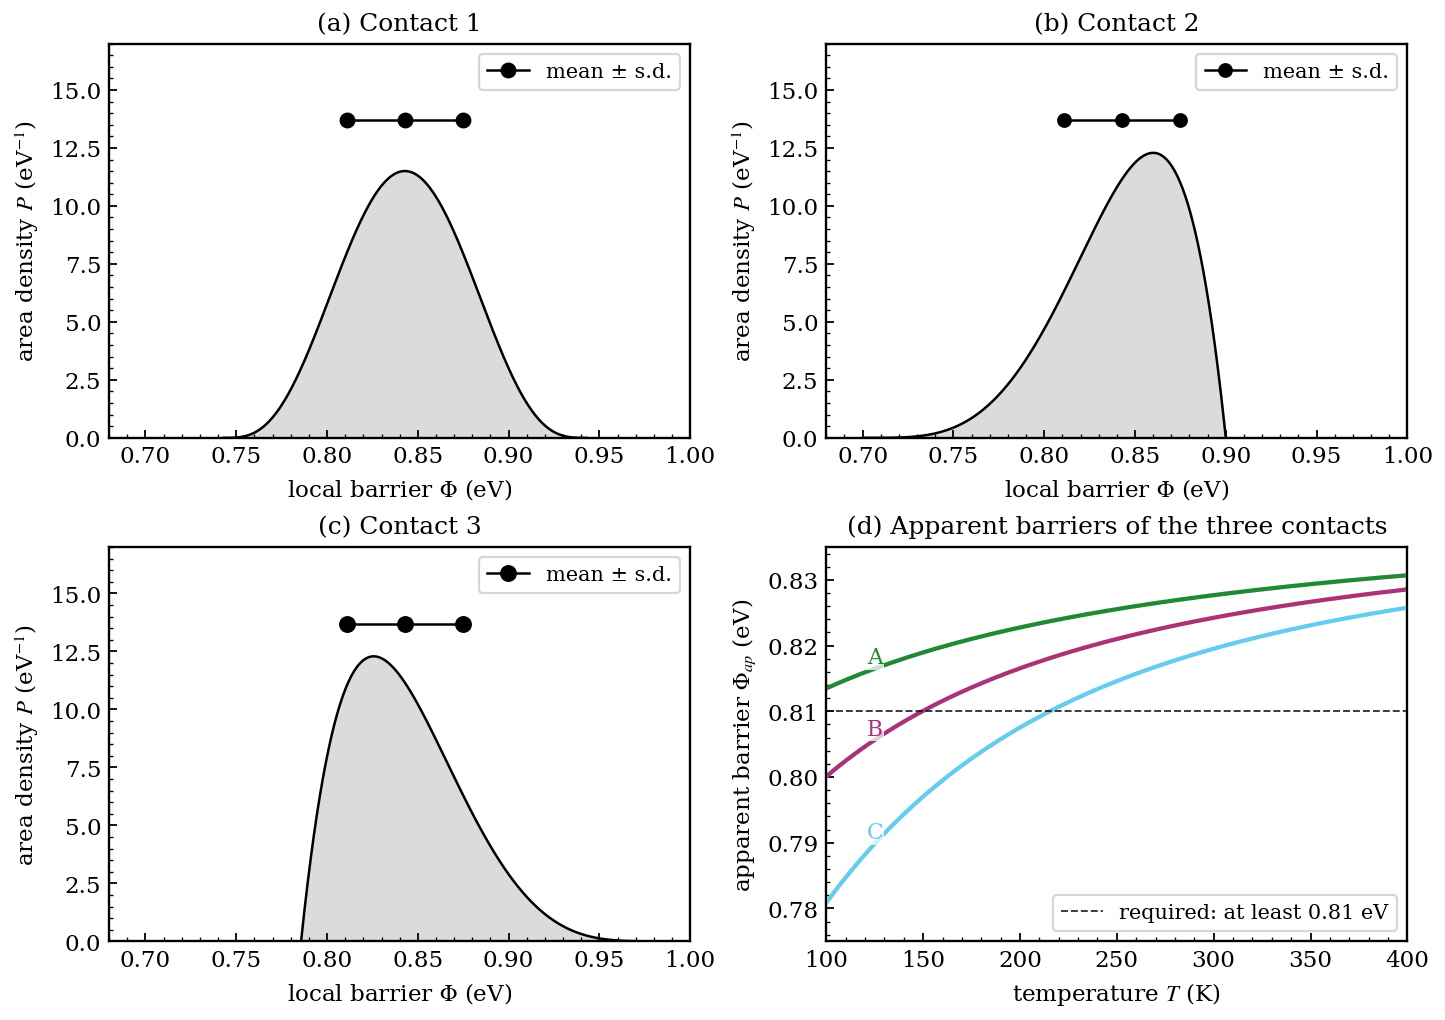

**Examiner:** These are three model contacts. Each is a mosaic of patches that conduct independently, in parallel, by thermionic emission. The distributions are chosen, not measured, and stay fixed as the temperature changes. The apparent barrier is that of a uniform contact with the same saturation current and Richardson constant. You need at least 0.81 eV from 120 K to 300 K. What can you use to choose?

**Student:** Not the mean or the standard deviation. The three dots sit at the same barriers in panels (a) to (c), so the shape must decide. I choose contact 2, because its peak lies at the highest barrier. That makes it curve A, and contact 3, with the lowest peak, curve C.

**Examiner:** Read curve C at 100 K, then find the left edge of the distribution in panel (c).

**Student:** The curve starts at about 0.781 eV. The edge is at about 0.785 eV, so contact 3 would have an apparent barrier below that of its lowest patch. That's impossible: even if every patch had the lowest barrier, the apparent barrier would only come down to the edge. My assignment is wrong.

**Examiner:** What did the peak hide from you?

**Student:** The current. In panel (b), compare 0.76 eV with the peak at 0.86 eV. The area density is roughly fifteen times smaller there. But at 100 K, $kT$ is 8.62 meV, with $k$ Boltzmann's constant, so each such patch conducts better by

$$e^{0.10/0.00862}\approx10^5 .$$

The thin tail carries far more current than the peak. So I rank the contacts by their low-barrier tails: the longest tail gets the lowest curve.

**Examiner:** And your choice?

**Student:** The contact whose distribution stops abruptly on the low side. Its curve is the only one above the dashed line over the whole range.

**Examiner:** What does that gain at 100 K over the worst contact?

**Student:** The top and bottom curves are about 0.0325 eV apart there. The saturation currents differ by

$$e^{0.0325/0.00862}\approx 43,$$

although the mean and the spread are identical.

**Examiner:** Suppose contact 2 is already on the wafer, and you may only set the cooler. Would 200 K do?

**Student:** No. Its curve is about 2.5 meV below the line there. With $kT=17.2$ meV, the saturation current is $e^{2.5/17.2}\approx1.16$ times that of a contact that just meets the requirement. I would follow the curve to the dashed line and keep the cooler's setting to the right of the crossing.

**Examiner:** If you could order a new contact, what would you specify?

**Student:** A mean and a spread would not be enough. I would also limit the area allowed at low barriers, and tighten that limit for colder operation.